\section*{Loading a resonator for lowest phase noise}

\subsection*{Question}

A film bulk acoustic resonator with series resonance at $f_0=2$ GHz closes the feedback loop of an amplifier. The amplifier's output and input resistances, the terminations, are adjustable and are first set for the lowest close-in phase noise. In which direction, and by how much, does the noise move under each of these changes?
(a) The available power is doubled.
(b) Both terminations are scaled.
(c) The terminations are made unequal.
(d) The resonator loss is doubled.
(e) The loading is optimised at fixed dissipated power.
(f) The loading is optimised for a large offset from the carrier.

\subsection*{Premises}

\begin{itemize}
\item The resonator is a series branch $R_m$, $L_m$, $C_m$, its static capacitance taken as cancelled. Then $\omega_0=2\pi f_0=(L_mC_m)^{-1/2}$ and $Q_0=\omega_0L_m/R_m$. The branch connects the output resistance $R_1$ to the input resistance $R_2$.
\item The amplifier is unilateral, with no phase shift, delay or amplitude-to-phase conversion. Its small-signal gain exceeds the insertion loss at every loading considered. Limiting fixes its available output power $P_a=V^2/4R_1$, with $V$ the rms open-circuit voltage.
\item All noise, including that of the resistances, is represented by white noise of one-sided power density $Fk_BT$ added to the signal delivered to $R_2$. The noise factor $F$ so defined is independent of loading.
\item Noise is treated to first order, at offsets $f\ll f_0$. Phase noise is $\mathcal{L}=S_\phi/2$, with $S_\phi$ the one-sided phase spectrum at the amplifier output. Levels in dBc/Hz are $10\log_{10}(\mathcal{L}\cdot 1\,\mathrm{Hz})$.
\end{itemize}

\subsection*{The optimum}

With $R_t=R_1+R_m+R_2$ the loaded quality factor is $Q_L=\omega_0L_m/R_t$. Define
\begin{equation}
x=\frac{Q_L}{Q_0}=\frac{R_m}{R_t},\qquad
\mu=\frac{4R_1R_2}{(R_1+R_2)^2}\le 1 .
\end{equation}
The sum of the terminations sets $x$ and their ratio sets $\mu$. At $f_0+f$ the branch reactance is $4\pi L_mf$ to first order, so the transmission is
\begin{equation}
S_{21}=\frac{2\sqrt{R_1R_2}}{R_t+j4\pi L_mf}=\sqrt{\mu}\,(1-x)H(f),\qquad
H=\frac{1}{1+jf/f_L},
\end{equation}
where $f_L=f_0/2Q_L=R_t/4\pi L_m$. The carrier power reaching the amplifier input is
\begin{equation}\label{eq:pin}
P_{\mathrm{in}}=\mu(1-x)^2P_a ,
\end{equation}
and the insertion loss is $10\log_{10}(P_a/P_{\mathrm{in}})$.

A noise component of power $\delta P$ at offset $f$ adds to the carrier a rotating phasor of relative length $\epsilon=\sqrt{\delta P/P_{\mathrm{in}}}$. The resulting phase error $\theta$ has mean square $\epsilon^2/2$. Two uncorrelated sidebands, each with $\delta P=Fk_BT\,df$, give $S_\theta=Fk_BT/P_{\mathrm{in}}$.

Since $H(-f)=H(f)^*$, the resonator passes a small phase modulation as a phase modulation filtered by $H$. Round the loop $\phi=H\phi+\theta$, so $S_\phi=S_\theta/|1-H|^2=S_\theta(1+f_L^2/f^2)$. Hence $\mathcal{L}=\mathcal{L}_w+\mathcal{L}_c$, with
\begin{equation}\label{eq:floor}
\mathcal{L}_w=\frac{Fk_BT}{2P_a\,\mu(1-x)^2},
\end{equation}
\begin{equation}\label{eq:close}
\mathcal{L}_c=\frac{Fk_BT}{8P_aQ_0^2\,\mu\,x^2(1-x)^2}\,\frac{f_0^2}{f^2}
=\frac{Fk_BT\,R_t^4}{128\pi^2L_m^2R_1R_2P_af^2}.
\end{equation}
The floor $\mathcal{L}_w$ is white phase noise and rises with $x$. The close-in term $\mathcal{L}_c$ is white frequency noise and dominates for $f\ll f_L$. It varies as $1/[Q_L^2(1-Q_L/Q_0)^2]$: raising $Q_L$ narrows the resonance but weakens the carrier at the amplifier input.

Now $\mu=1$ for equal terminations, and $x(1-x)=\tfrac14-(x-\tfrac12)^2$. The minimum is therefore
\begin{equation}\label{eq:min}
Q_L=\frac{Q_0}{2},\qquad R_1=R_2=\frac{R_m}{2},\qquad
\mathcal{L}_{c,\min}=\frac{2Fk_BT}{P_aQ_0^2}\,\frac{f_0^2}{f^2}.
\end{equation}
Here $P_{\mathrm{in}}=P_a/4$, an insertion loss of $6.02$ dB.

\paragraph{Reference state.} Assume a model oscillator with $Q_0=1000$, $R_m=2\,\Omega$, $P_a=1$ mW, $F=2$ and $T=300$ K; all levels below are this model's. The optimum has $R_1=R_2=1.0\,\Omega$ and $f_L=2.0$ MHz. At $f=10$ kHz, $\mathcal{L}_c=-121.8$ dBc/Hz. Each change starts from this state, and $r_c$, $r_w$ denote the factors by which $\mathcal{L}_c$, $\mathcal{L}_w$ are multiplied.

\subsection*{(a) Available power doubled}

\emph{Reasoning.} The same noise meets twice the carrier power in an unchanged resonance. Both terms must halve. $P_a$ is a prefactor, so the optimum loading stays.

\emph{Calculation.} Equations \eqref{eq:floor} and \eqref{eq:close} give $r_c=r_w=1/2$, a change of $-3.01$ dB. Halving $F$ does the same.

\subsection*{(b) Both terminations multiplied by $s$}

\emph{Reasoning.} The start is a minimum, so $\mathcal{L}_c$ rises in either direction, at second order in a small change. Replacing $s$ by $1/s$ interchanges $x$ and $1-x$, so doubling and halving cost the same. The floor follows $1/P_{\mathrm{in}}$ and falls for $s>1$.

\emph{Calculation.} With $x=1/(1+s)$,
\begin{equation}\label{eq:scale}
r_c=\left[\frac{(1+s)^2}{4s}\right]^2,\qquad
r_w=\left(\frac{1+s}{2s}\right)^2 .
\end{equation}
For $s=2$ or $1/2$, $r_c=(9/8)^2$, a rise of $1.02$ dB. The floor falls by $2.50$ dB for $s=2$ and rises by $3.52$ dB for $s=1/2$. Terminations of $50\,\Omega$ mean $s=50$: the close-in noise rises by $22.3$ dB and the floor falls by $5.85$ dB. For large $s$, $r_c$ grows as $s^2/16$ while $r_w$ tends to $1/4$.

The plot below shows $r_c$ and $r_w$ in decibels against $s$, for equal terminations and with the resonator, $P_a$, $F$ and $T$ held fixed. On the logarithmic axis the close-in term is symmetric about its minimum at $s=1$, where $Q_L=Q_0/2$, while the floor falls steadily and levels off. At the marked terminations of $50\,\Omega$ the floor has almost reached its limit, but the close-in noise has risen by $22.3$ dB and is still climbing.

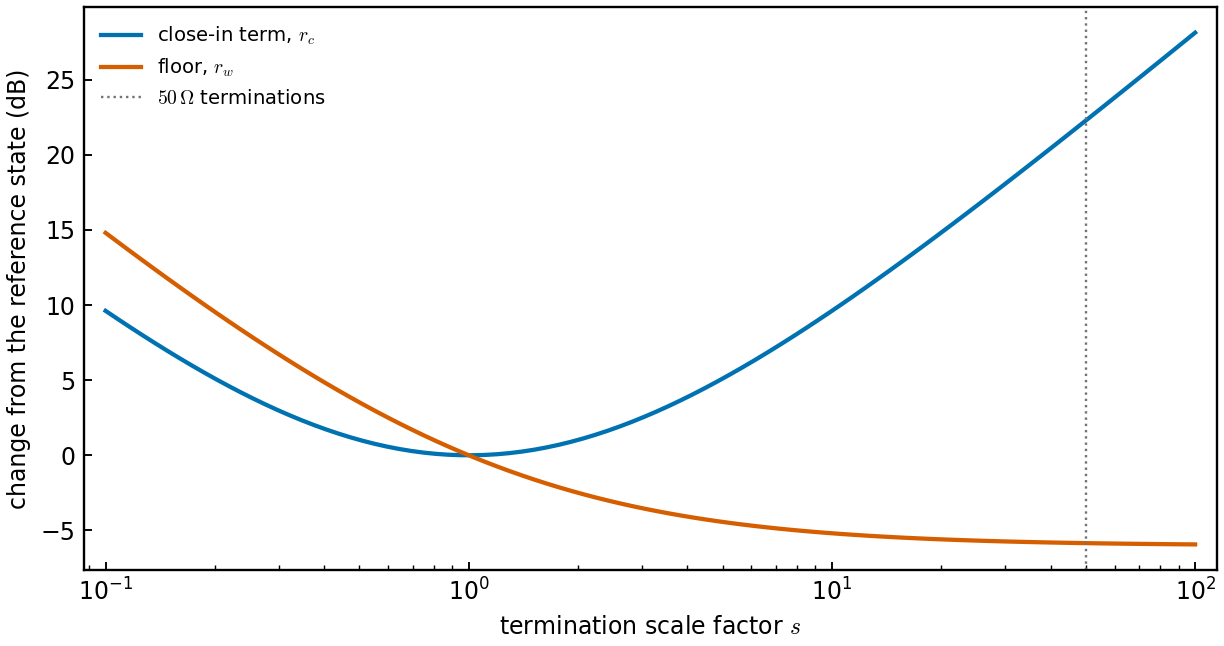

\subsection*{(c) Unequal terminations, $R_1=3R_2$ at fixed sum}

\emph{Reasoning.} The total resistance, and with it $Q_L$, is unchanged. By \eqref{eq:pin} less power reaches the input, so both terms rise by the same factor $1/\mu$.

\emph{Calculation.} Here $\mu=3/4$ and $r_c=r_w=4/3$, a rise of $1.25$ dB. Since $\mu$ is symmetric in the terminations, $R_2=3R_1$ gives the same.

\subsection*{(d) $R_m$ doubled at fixed $L_m$, $C_m$ and terminations}

\emph{Reasoning.} $Q_0$ halves, so the attainable minimum \eqref{eq:min} rises fourfold. The terminations are now half their new optimum, which adds the penalty of (b) for $s=1/2$. Expect $r_c=4(9/8)^2$.

\emph{Calculation.} $R_t$ grows by the factor $3/2$. The circuit form of \eqref{eq:close} gives $r_c=(3/2)^4$, equal to the prediction: a rise of $7.04$ dB. Doubling the terminations as well restores $x=1/2$ and leaves a rise of $6.02$ dB.

\subsection*{(e) Dissipated power fixed in place of $P_a$}

Keep $R_1=R_2$ and hold fixed the power $P_t=V^2/R_t=2(1-x)P_a$ dissipated in the three resistances.

\emph{Reasoning.} Now $P_{\mathrm{in}}=P_t(1-x)/2$ falls as the first power of $1-x$ instead of the second. Raising $Q_L$ costs less carrier, so the optimum moves above $Q_0/2$, and moving there lowers $\mathcal{L}_c$.

\emph{Calculation.} Substitution in \eqref{eq:close} gives
\begin{equation}
\mathcal{L}_c\propto\frac{1}{x^2(1-x)},\qquad
\frac{d}{dx}\left[x^2(1-x)\right]=x(2-3x).
\end{equation}
The optimum is $x=2/3$, or $R_1=R_2=R_m/4$. This is case (b) with $s=1/2$, but with $P_a$ larger by $3/2$. Thus $r_c=(2/3)(9/8)^2$, a fall of $0.74$ dB, while the floor rises by $1.76$ dB.

\subsection*{(f) Loading optimised for a large offset}

\emph{Reasoning.} The floor gains weight as $f$ grows. At $x=1/2$ the close-in term is stationary while the floor still rises with $x$. The minimum of their sum must lie below $1/2$.

\emph{Calculation.} With $\mu=1$, fixed $P_a$ and $\nu=2Q_0f/f_0$,
\begin{equation}
\mathcal{L}\propto\frac{1+1/(\nu x)^2}{(1-x)^2},\qquad
\frac{d\mathcal{L}}{dx}\propto\frac{\nu^2x^3+2x-1}{x^3(1-x)^3}.
\end{equation}
The last numerator increases monotonically, from $-1$ at $x=0$ to $\nu^2/8$ at $x=1/2$. Its single root is the optimum and tends to $1/2$ as $\nu\to0$. At $10$ kHz the root is $x=0.499994$. At $\nu=3$, or $f=3.0$ MHz, it is $x=1/3$, which requires $R_1=R_2=R_m$. The total noise at that offset is then $1.09$ dB lower than with $x=1/2$. The price is the close-in rise of (b) for $s=2$.

\subsection*{Values for the model}

The levels follow from \eqref{eq:floor} and \eqref{eq:close}, with $\mathcal{L}_c$ taken at $10$ kHz.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $Q_L$ & Insertion loss (dB) & $\mathcal{L}_c$ (dBc/Hz) & $\mathcal{L}_w$ (dBc/Hz)\\
\hline
Reference & $500$ & $6.02$ & $-121.8$ & $-167.8$\\
(a) & $500$ & $6.02$ & $-124.8$ & $-170.8$\\
(b) $s=2$, and (f) & $333$ & $3.52$ & $-120.8$ & $-170.3$\\
(b) $s=1/2$ & $667$ & $9.54$ & $-120.8$ & $-164.3$\\
(b) $50\,\Omega$ & $19.6$ & $0.17$ & $-99.5$ & $-173.7$\\
(c) & $500$ & $7.27$ & $-120.5$ & $-166.6$\\
(d) & $333$ & $9.54$ & $-114.7$ & $-164.3$\\
(e) & $667$ & $9.54$ & $-122.5$ & $-166.0$\\
\hline
\end{tabular}
\end{center}